HOW FAR APART CAN THE KOHLER AND MUGGIANU EXTRAPOLATIONS BE?

A liquid solder with components A, B and C needs an excess Gibbs energy at every ternary composition. Suppose the A-B binary has been described by two coefficients, L0 and L1. The Kohler and Muggianu rules both carry this binary term into the ternary, and for L1 ≠ 0 they give different energies. This guide derives the difference and then its largest possible magnitude:

|difference| ≤ 2|L1|/(81√3).

At each stop marked PREDICT, cover the lines below it and write down your own next step.

1. PREMISES AND CONVENTIONS

All energies are per mole of atoms, at one fixed temperature and pressure. Ternary mole fractions are x_A, x_B and x_C, none of them negative, with

x_A + x_B + x_C = 1.   (1)

Capital letters X_A and X_B denote mole fractions in the binary, so X_A + X_B = 1. The binary excess Gibbs energy is taken to be

g(X_A, X_B) = X_A X_B [L0 + L1(X_A − X_B)].   (2)

L0 and L1 do not depend on composition. The order of the components matters: exchanging the names A and B changes the sign of X_A − X_B, so the same binary is then described by −L1. We keep the order A, B throughout.

Each extrapolation assigns a binary composition (X_A, X_B) to the ternary composition. It then scales the binary energy by the ratio of the products of mole fractions:

G = [x_A x_B/(X_A X_B)] g(X_A, X_B).   (3)

The two rules differ in the choice of the binary point:

Kohler: the binary point has the same ratio of A to B as the ternary alloy.

Muggianu: the binary point is the point of the A-B edge nearest to the ternary alloy in the equilateral composition triangle.

We first work inside the triangle, where all three mole fractions are positive and no denominator vanishes. The edges and corners follow by continuity.

PREDICT: Insert (2) into (3) before choosing any binary point. What cancels?

The product X_A X_B cancels, which leaves

G = x_A x_B [L0 + L1(X_A − X_B)].   (4)

The prefactor now contains ternary mole fractions. The binary point survives in one place, the difference X_A − X_B. The whole comparison therefore reduces to one question: what is X_A − X_B under each rule?

2. THE KOHLER TERM

Let s = x_A + x_B. Keeping the ratio of A to B means X_A/X_B = x_A/x_B. Together with X_A + X_B = 1 this gives

X_A = x_A/s,   X_B = x_B/s.

PREDICT: What is the scale factor in (3) for this choice, and what does (4) become?

The scale factor is x_A x_B/(X_A X_B) = s². The Kohler rule thus multiplies the binary energy by (x_A + x_B)². The difference of the binary fractions is (x_A − x_B)/s, so (4) becomes

G_K = x_A x_B [L0 + L1(x_A − x_B)/(x_A + x_B)].   (5)

3. THE MUGGIANU TERM

Here the nearest point must be found. Place the three pure components at (1, 0, 0), (0, 1, 0) and (0, 0, 1) in the space of (x_A, x_B, x_C). Each pair of corners is a distance √2 apart, so the triangle is equilateral, and ordinary distance in this space is distance in the composition triangle.

A point of the A-B edge is (X_A, 1 − X_A, 0). Its squared distance from the alloy is

q = (x_A − X_A)² + (x_B − 1 + X_A)² + x_C².

PREDICT: Differentiate q with respect to X_A and set the result to zero. Where does component C go?

The condition is

−2(x_A − X_A) + 2(x_B − 1 + X_A) = 0,

so that

X_A = (1 + x_A − x_B)/2.

The second derivative is 4, which is positive, so this point is a minimum. Replacing the 1 by x_A + x_B + x_C gives

X_A = x_A + x_C/2,   X_B = x_B + x_C/2.

The amount of C is shared equally between A and B. Both fractions lie between 0 and 1, so the point is on the edge itself and not on its extension. Equal shares cancel in the difference:

X_A − X_B = x_A − x_B.

Equation (4) then gives

G_M = x_A x_B [L0 + L1(x_A − x_B)].   (6)

This has the same appearance as the binary formula, with ternary mole fractions inserted.

PREDICT: In the binary, X_A − X_B equals 2X_A − 1. May we therefore write 2x_A − 1 in place of x_A − x_B in (6)?

No. In the ternary, (1) gives

2x_A − 1 = x_A − x_B − x_C,

which differs from x_A − x_B by x_C. The replacement is allowed in (2), where the binary fractions add to 1. It is not allowed after ternary fractions have been inserted. Rule (3) avoids the ambiguity because it evaluates g at a true binary composition, where both ways of writing g have the same value.

4. SUBTRACT THE TWO TERMS

Define the difference as Kohler minus Muggianu:

D = G_K − G_M.

PREDICT: Which coefficient disappears, and which factor records the presence of C?

The L0 parts of (5) and (6) are identical and cancel. The L1 parts leave

D = L1 x_A x_B (x_A − x_B) [1/(x_A + x_B) − 1].

Bring the bracket to a common denominator:

1/(x_A + x_B) − 1 = (1 − x_A − x_B)/(x_A + x_B) = x_C/(x_A + x_B).

Hence

D = L1 x_A x_B (x_A − x_B) x_C/(x_A + x_B).   (7)

Read the zeros from (7) before looking for the maximum. For L1 ≠ 0, D vanishes on the edge x_C = 0, where both rules return the binary energy. It vanishes on the edges x_A = 0 and x_B = 0, where the A-B term itself is zero. It also vanishes on the line x_A = x_B, where both rules choose the midpoint of the binary.

The sign can be read in the same way. Inside the triangle every factor other than L1 and x_A − x_B is positive. D therefore has the sign of L1 where A is more plentiful than B, and the opposite sign where B is more plentiful.

One corner needs care. At pure C, x_A + x_B = 0 and (7) has the form 0/0. From

s² − 4x_A x_B = (x_A − x_B)² ≥ 0

we have x_A x_B ≤ s²/4. Also |x_A − x_B| ≤ s and x_C ≤ 1. Therefore

|D| ≤ |L1| s²/4,

which tends to zero as s does. We set D = 0 at pure C, and D is then continuous on the whole triangle.

5. CHOOSE VARIABLES THAT SEPARATE

Expression (7) depends on two independent compositions. We could set two partial derivatives to zero, but a better choice of variables splits the problem into two problems in one variable each.

PREDICT: One variable should say how much of the alloy is A and B together. What should the other one say?

It should say how that part is divided between A and B. For s > 0 let

s = x_A + x_B,   u = (x_A − x_B)/(x_A + x_B).

Adding and subtracting gives the inverse relations

x_A = s(1 + u)/2,   x_B = s(1 − u)/2,   x_C = 1 − s.   (8)

The ranges are 0 < s ≤ 1 and −1 ≤ u ≤ 1. Each pair (s, u) in these ranges gives non-negative mole fractions that add to 1. The two variables can therefore be varied independently, with no hidden constraint between them.

Now substitute. The product is x_A x_B = s²(1 − u²)/4, the ratio (x_A − x_B)/(x_A + x_B) is u, and x_C is 1 − s. Equation (7) becomes

D = (L1/4) · s²(1 − s) · u(1 − u²).   (9)

The first composition factor depends on the amount of C. The second depends on the division between A and B. Because the variables are independent, the largest |D| is found by making the magnitude of each factor as large as possible.

6. BOUND THE FIRST FACTOR

Let p(s) = s²(1 − s) for 0 ≤ s ≤ 1. It is zero at both ends and positive between them.

PREDICT: Where is its maximum, and how could you prove the bound without comparing values on a graph?

The derivative is 2s − 3s² = s(2 − 3s), which vanishes inside the interval at s = 2/3. The value there is

p(2/3) = (4/9)(1/3) = 4/27.

To prove that no other s does better, subtract p(s) from this value and factor:

4/27 − s²(1 − s) = (s − 2/3)²(s + 1/3).   (10)

You can check (10) by expanding the right side. The square is s² − 4s/3 + 4/9. Multiplication by s + 1/3 gives

s³ + (1/3 − 4/3)s² + (4/9 − 4/9)s + 4/27 = s³ − s² + 4/27,

which is the left side. For s ≥ 0 the right side of (10) is a square times a positive number. It is not negative, and it is zero at s = 2/3 alone. Therefore

0 ≤ s²(1 − s) ≤ 4/27,

with equality on the right when x_C = 1/3.

7. BOUND THE SECOND FACTOR

Let r(u) = u(1 − u²) for −1 ≤ u ≤ 1. Changing u to −u changes the sign of r and leaves its magnitude alone. It is enough to study 0 ≤ u ≤ 1, where r is not negative.

PREDICT: Find the stationary point, then guess a factored form like (10).

The derivative 1 − 3u² vanishes at u = 1/√3. The value there is

r(1/√3) = (1/√3)(2/3) = 2/(3√3).

A stationary point of a smooth function leaves a double root when the function is subtracted from its value there. The remaining linear factor is fixed by the constant term:

2/(3√3) − u(1 − u²) = (u − 1/√3)²(u + 2/√3).   (11)

Expand to check. The square is u² − 2u/√3 + 1/3. After multiplication by u + 2/√3 the u² terms are 2u²/√3 − 2u²/√3 = 0, the u terms are −4u/3 + u/3 = −u, and the constant is 2/(3√3). The sum is u³ − u + 2/(3√3), as required.

For u ≥ 0 the right side of (11) is not negative, and it vanishes at u = 1/√3 alone. Using the symmetry for negative u,

|u(1 − u²)| ≤ 2/(3√3),

with equality when u = 1/√3 or u = −1/√3.

8. PUT THE BOUNDS TOGETHER

PREDICT: Multiply the two maxima and the factor 1/4 from (9). What constant results?

|D| ≤ (|L1|/4) · (4/27) · 2/(3√3) = 2|L1|/(81√3).   (12)

In decimals the constant is 0.01426. Since both factors can reach their maxima at the same composition, (12) is attained and cannot be replaced by a smaller constant.

To locate that composition, put s = 2/3 and u = 1/√3 into (8):

x_A = (1 + 1/√3)/3,   x_B = (1 − 1/√3)/3,   x_C = 1/3.

These are x_A = 0.5258 and x_B = 0.1409. The other extreme point has A and B exchanged, and D has the opposite sign there. If L1 is positive, the A-rich point carries the largest positive D. If L1 is negative, the B-rich point does.

Now test the result in the original expression, without using s and u. At the A-rich point

x_A x_B = (1 − 1/3)/9 = 2/27,
x_A − x_B = 2/(3√3),
x_C/(x_A + x_B) = (1/3)/(2/3) = 1/2.

The product of the three is 2/(81√3), in agreement with (12).

9. A SHARPER BOUND WHEN THE AMOUNT OF C IS KNOWN

Bound (12) covers the entire triangle. An alloy with a specified amount of C is confined to one line parallel to the A-B edge.

PREDICT: Which of the two factors in (9) should now be kept, and which should be replaced by its maximum?

With x_C fixed, s = 1 − x_C is fixed too, so the first factor is a known number. The second is still bounded by 2/(3√3). Therefore

|D| ≤ |L1| x_C(1 − x_C)²/(6√3).   (13)

Equality holds at u = ±1/√3 for any x_C between 0 and 1. In terms of the ratio of the more plentiful of A and B to the other, this is

(1 + 1/√3)/(1 − 1/√3) = (√3 + 1)/(√3 − 1) = 2 + √3.

The ratio that makes the rules disagree most is thus the same on every such line. Setting x_C = 1/3 in (13) recovers (12).

u, the division between A and B, runs from −1 to 1 in the plot of D/L1, with x_C held fixed at 1/20, 1/3 or 2/3 along each curve. The amount of C changes the height of the curves, which is greatest for x_C = 1/3, but all of them have their extremes at u = ±1/√3 and cross zero at u = 0.

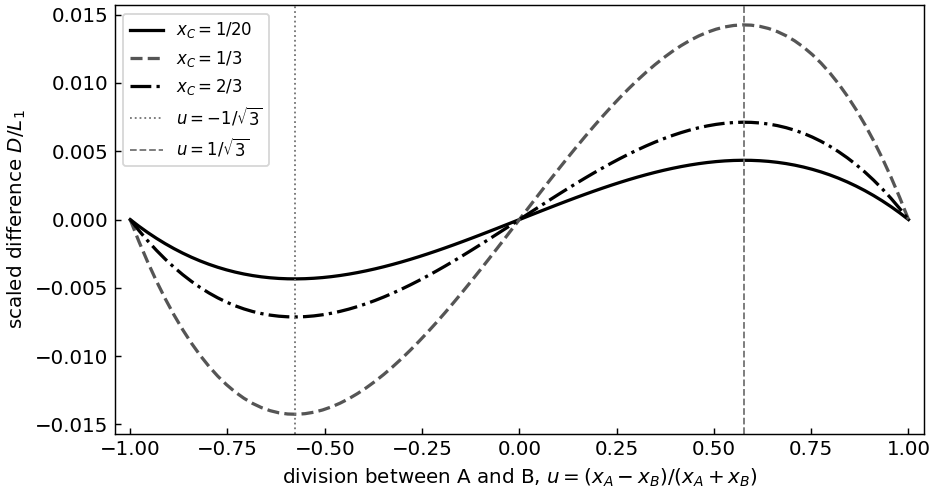

10. WHAT CHANGES WHEN ALL THREE BINARIES ARE INCLUDED

Suppose the ternary excess energy is the sum of an A-B, a B-C and a C-A term, each of form (2), plus a ternary term that is the same in both models. The shared term cancels in the difference. The triangle inequality and (12), applied to each binary, give

|total difference| ≤ [2/(81√3)] (|L1,AB| + |L1,BC| + |L1,CA|).   (14)

PREDICT: If two of these coefficients are nonzero, can equality hold in (14)?

It cannot. Take the A-B and B-C coefficients as the nonzero pair. The A-B term reaches its own bound when x_C = 1/3 and x_A = (1 ± 1/√3)/3, so x_A is not 1/3. The B-C term needs x_A = 1/3. The two requirements conflict. Renaming the components covers the other pairs, so (14) is then a strict inequality.

11. ILLUSTRATION: THE Ag-Sn TERM IN A Sn-Ag-Cu LIQUID

Let A = Ag, B = Sn and C = Cu. Consider a model liquid with 3.0 % Ag and 0.5 % Cu by mass, the rest being Sn. For the Ag-Sn term take the assumed coefficients L0 = −8000 J/mol and L1 = −12000 J/mol at the temperature of interest. The energies below belong to this model.

The formulas need mole fractions. With mass fractions w_i and atomic masses M_i,

x_i = (w_i/M_i)/(w_Ag/M_Ag + w_Sn/M_Sn + w_Cu/M_Cu).

The atomic masses are 107.87 amu for Ag, 118.71 amu for Sn and 63.546 amu for Cu. They give

x_Ag = 0.03277,
x_Sn = 0.9580,
x_Cu = 0.009272.

PREDICT: Which rule gives the higher energy?

L1 is negative and x_Ag − x_Sn is negative, so their product is positive. By (7), D is positive and the Kohler energy is the higher one. Equations (5) and (6) give

G_K = 100.66 J/mol,
G_M = 97.39 J/mol,

and (7) gives their difference directly:

D = 3.26 J/mol.

Compare this with the two bounds. For the copper content of this liquid, (13) allows at most 10.5 J/mol. Over all Sn-Ag-Cu compositions, (12) allows at most 171 J/mol for the same L1. The difference in the chosen liquid is 1.9 % of the bound for the whole triangle.